# A trench, a ridge and one set of diffraction patterns

**Student:** I scan a phase plate on a rectangular grid, and neighbouring spots overlap. Doesn't the overlap force a unique plate and a unique probe?

**Lecturer:** Let's test that on a plate of four pixels. The object has transmission $O_n$ and the probe has amplitude $P_n$, with $n=0,1,2,3$ counted modulo 4. The plate is thin, so with the probe shifted by $s$ pixels the exit wave is the product
$$\psi_{s,n}=P_{n-s}\,O_n .$$
The detector records
$$I_s(q)=\Big|\sum_{n=0}^{3}(-i)^{qn}\,\psi_{s,n}\Big|^2,\qquad q=0,1,2,3 .$$
The scan step along $x$ is two pixels, so $s=0$ and $s=2$. The model is one pixel high and cyclic along $y$ too, with a $y$ step of one pixel. That step returns the same configuration, so the row contains the whole problem.

**Student:** Why four pixels and not fewer?

**Lecturer:** The ambiguity needs a factor that repeats with the scan lattice but isn't constant. On a ring of two pixels, a step of two gives a single position. On a ring of three, repeated steps of two reach every pixel, so a factor with that period is constant. Four pixels give two distinct positions and a factor with two free values.

## Two plates

**Student:** Then show me two different plates with the same data.

**Lecturer:** Take light of vacuum wavelength $\lambda=$ 780 nm and a model plate standing in for etched fused silica, with an assumed refractive index $n_r=$ 1.45. The etched volume is filled by a medium of index 1. The time factor is $e^{-i\omega t}$. Relative to an unetched pixel, a pixel etched to depth $D$ then transmits $e^{-i\varphi}$, where
$$\varphi=\frac{2\pi(n_r-1)D}{\lambda}.$$
For $D=$ 400 nm this is $\varphi=$ 1.45 rad. I take the plate as lossless, so $|O_n|=1$.

The first plate has a trench at pixel 1:
$$O=(1,\;e^{-i\varphi},\;1,\;1).$$
The second is etched everywhere except at pixel 3, where a ridge remains:
$$O'=(e^{-i\varphi},\;e^{-i\varphi},\;e^{-i\varphi},\;1).$$

**Student:** One has a single etched pixel and the other has three. How could the patterns agree?

**Lecturer:** Divide one plate by the other:
$$g_n=\frac{O_n}{O'_n}=(e^{i\varphi},\;1,\;e^{i\varphi},\;1).$$
This has period two, which is the scan step. Now let the probe absorb it, $P'_n=g_nP_n$. For $s=0$ and $s=2$,
$$P'_{n-s}O'_n=\frac{g_{n-s}}{g_n}\,P_{n-s}O_n=P_{n-s}O_n .$$
The exit waves agree pixel by pixel, with their phases. The patterns therefore agree at every $q$.

**Student:** I'd like to see numbers.

**Lecturer:** Take the assumed real probe $P=(p_0,p_1,p_2,p_3)=($1, 0.8, 0.5, 0.3$)$ in arbitrary amplitude units. The trench goes with $P$ and the ridge with $P'$.

| $q$ | $I_0$, trench | $I_0$, ridge | $I_2$, trench | $I_2$, ridge |
|---|---|---|---|---|
| 0 | 4.23 | 4.23 | 5.55 | 5.55 |
| 1 | 0.128 | 0.128 | 1.22 | 1.22 |
| 2 | 1.85 | 1.85 | 0.529 | 0.529 |
| 3 | 1.72 | 1.72 | 0.624 | 0.624 |

All four probe amplitudes are nonzero, so both positions light every pixel. The overlap is complete, and the two plates still share their data.

## What the overlap does fix

**Student:** So what does the overlap buy me?

**Lecturer:** It links pixels that are a scan step apart. Write any competing probe as $P'_n=u_nP_n$. Suppose the competitor reproduces both exit waves, each up to a constant phase, which the detector can't see:
$$P'_nO'_n=e^{i\alpha_0}P_nO_n,\qquad P'_{n-2}O'_n=e^{i\alpha_2}P_{n-2}O_n .$$
Divide the second equation by the first. Since no $P_n$ or $O_n$ vanishes,
$$u_{n-2}=c\,u_n,\qquad c=e^{i(\alpha_2-\alpha_0)} .$$
Two such steps go once round the ring, so $c^2=1$.

For $c=1$, $u$ has period two. That is the lattice factor, with free values $u_0$ and $u_1$. For $c=-1$, $u_n$ is $i^n$ times a factor of period two.

**Student:** Where does the $i^n$ come from? It doesn't have the lattice period.

**Lecturer:** It's a linear phase ramp. In continuous coordinates, multiply the probe by $e^{i\mathbf k\cdot\mathbf r}$ and the object by $e^{-i\mathbf k\cdot\mathbf r}$. At probe position $\mathbf R$ the exit wave gains
$$e^{i\mathbf k\cdot(\mathbf r-\mathbf R)}\,e^{-i\mathbf k\cdot\mathbf r}=e^{-i\mathbf k\cdot\mathbf R},$$
which doesn't depend on $\mathbf r$. The pattern is unchanged for any $\mathbf R$, on a lattice or off it. On our ring the ramps are $i^{kn}$ with $k=0,1,2,3$.

## Prior knowledge

**Student:** I know more than the patterns, though. The plate is lossless. Doesn't that remove the factor?

**Lecturer:** It removes part of it. If $|O_n|=|O'_n|=1$, then $|g_n|=1$. The relative phase $\theta$, defined by $g_1/g_0=e^{i\theta}$, remains free. Our pair has $\theta=-\varphi$.

**Student:** And if I also know that the plate has two levels, unetched and etched to $D$?

**Lecturer:** The trench and the ridge both satisfy that. Their depth lists are $(0,D,0,0)$ and $(D,D,D,0)$.

**Student:** Then I'll measure the intensity of the probe in the plane of the plate.

**Lecturer:** That gives $|P_n|^2$, and $|P'_n|^2=|g_n|^2|P_n|^2=|P_n|^2$. The measurement can't tell the two probes apart. A probe known in amplitude and phase does settle the matter: $P'_n=P_n$ with $P_n\neq0$ gives $g_n=1$, hence $O'_n=O_n$.

## The general statement

**Student:** Perhaps four pixels are a special case. What happens on a real rectangular grid, with continuous coordinates?

**Lecturer:** Let the positions be
$$\mathbf R_{jl}=\mathbf R_0+(ja,\,lb),\qquad j,l\ \text{integers},$$
and let $g$ be a nonvanishing function with $g(x+a,y)=g(x,y+b)=g(x,y)$. Define
$$P'(\mathbf r)=g(\mathbf r+\mathbf R_0)\,P(\mathbf r),\qquad O'(\mathbf r)=\frac{O(\mathbf r)}{g(\mathbf r)} .$$
The offset $\mathbf R_0$ in the first definition allows for a grid that doesn't start at the origin. Then
$$P'(\mathbf r-\mathbf R_{jl})\,O'(\mathbf r)=\frac{g(x-ja,\,y-lb)}{g(x,y)}\,P(\mathbf r-\mathbf R_{jl})\,O(\mathbf r)=P(\mathbf r-\mathbf R_{jl})\,O(\mathbf r).$$
No property of the detector entered. Finer sampling of the far field, or a detector at another distance, receives the same wave.

**Student:** How does the four-pixel factor fit into that?

**Lecturer:** Count its values. If the steps are $s_x$ and $s_y$ whole pixels, and the cyclic plate holds whole numbers of steps, $g$ is set by its values in one $s_x\times s_y$ cell. That's $s_xs_y$ complex numbers. One of them is an overall constant, which leaves $s_xs_y-1$ relative factors. Our model has $s_x=2$ and $s_y=1$, so one relative factor is left, $g_1/g_0$.

The Fourier form agrees with this count:
$$g_n=\frac{g_0+g_1}{2}+\frac{g_0-g_1}{2}(-1)^n .$$
The second term is a grating whose period is the scan step. The continuous $g$ is a sum of such gratings, with wave vectors $2\pi(m/a,\,m'/b)$ for integers $m$ and $m'$.

## Leaving the lattice

**Student:** Suppose I add one position that isn't on the lattice. Is that enough?

**Lecturer:** Add $s=1$. The competing exit wave is now multiplied by $g_{n-1}/g_n$, which is $e^{i\theta}$ on even pixels and $e^{-i\theta}$ on odd ones. For the trench the original exit wave is $(p_3,\;p_0e^{-i\varphi},\;p_1,\;p_2)$. Summing at $q=0$ and $q=1$ gives
$$\begin{aligned}
I_1(0;\theta)={}&(p_1+p_3)^2+p_0^2+p_2^2+2p_0p_2\cos\varphi\\
&+2(p_1+p_3)\big[p_0\cos(2\theta+\varphi)+p_2\cos2\theta\big],\\
I_1(1;\theta)={}&(p_1-p_3)^2+p_0^2+p_2^2-2p_0p_2\cos\varphi\\
&+2(p_1-p_3)\big[p_0\sin(2\theta+\varphi)-p_2\sin2\theta\big].
\end{aligned}$$
The true pair has $\theta=0$, and the ridge has $\theta=-\varphi$. Their difference at $q=0$ is
$$I_1(0;-\varphi)-I_1(0;0)=-4p_2(p_1+p_3)\sin^2\varphi .$$
With our numbers the trench gives 3.95 and the ridge gives 1.78, a difference of −2.17.

**Student:** That rejects the ridge. Could some other $\theta$ survive?

**Lecturer:** Treat $\cos2\theta$ and $\sin2\theta$ as two unknowns. The half-differences from the $\theta$-independent terms are linear in them, with coefficient matrix
$$\begin{pmatrix}(p_1+p_3)(p_0\cos\varphi+p_2)&-(p_1+p_3)p_0\sin\varphi\\(p_1-p_3)p_0\sin\varphi&(p_1-p_3)(p_0\cos\varphi-p_2)\end{pmatrix}.$$
Its determinant is
$$\Delta=(p_1^2-p_3^2)(p_0^2-p_2^2).$$
For our probe $\Delta=$ 0.412, which isn't zero. The two intensities therefore fix $\cos2\theta$ and $\sin2\theta$. Matching the true data requires $\cos2\theta=1$ and $\sin2\theta=0$, so $\theta=0$ or $\theta=\pi$.

The plot below shows how far the two intensities at $s=1$ depart from the true data as $\theta$ varies, with our probe and $\varphi=$ 1.45 rad held fixed. Each curve also crosses zero at other phases, but the two vanish together only at $\theta=0$ and $\theta=\pi$. At the ridge, $\theta=-\varphi$, both miss the true data.

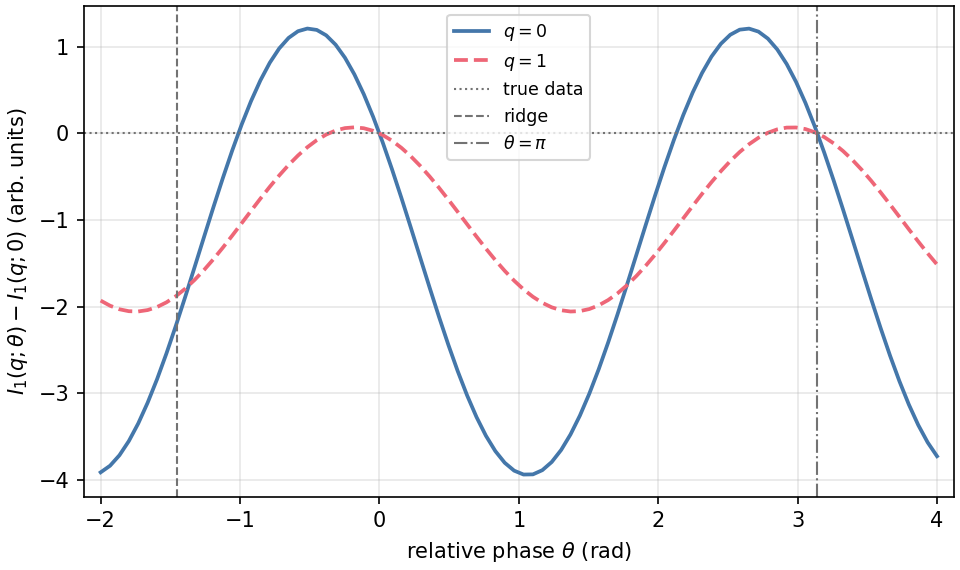

**Student:** You still have two answers. Isn't $\theta=\pi$ a different plate?

**Lecturer:** It is, and it's the ramp we met before: $g_n=(-1)^n=i^{2n}$ up to a constant. It multiplies the $s=1$ exit wave by $-1$, so no pattern changes. The family with $c=-1$ contributes the other two ramps, $i^n$ and $i^{3n}$.

**Student:** So the patterns on the lattice leave a free phase between even and odd pixels. The extra position reduces it to the ramps?

**Lecturer:** Yes, for a lossless plate, our probe, and competitors that reproduce the lattice exit waves up to constant phases. From the lattice patterns alone, the trench and the ridge remain equally valid, each with its own probe.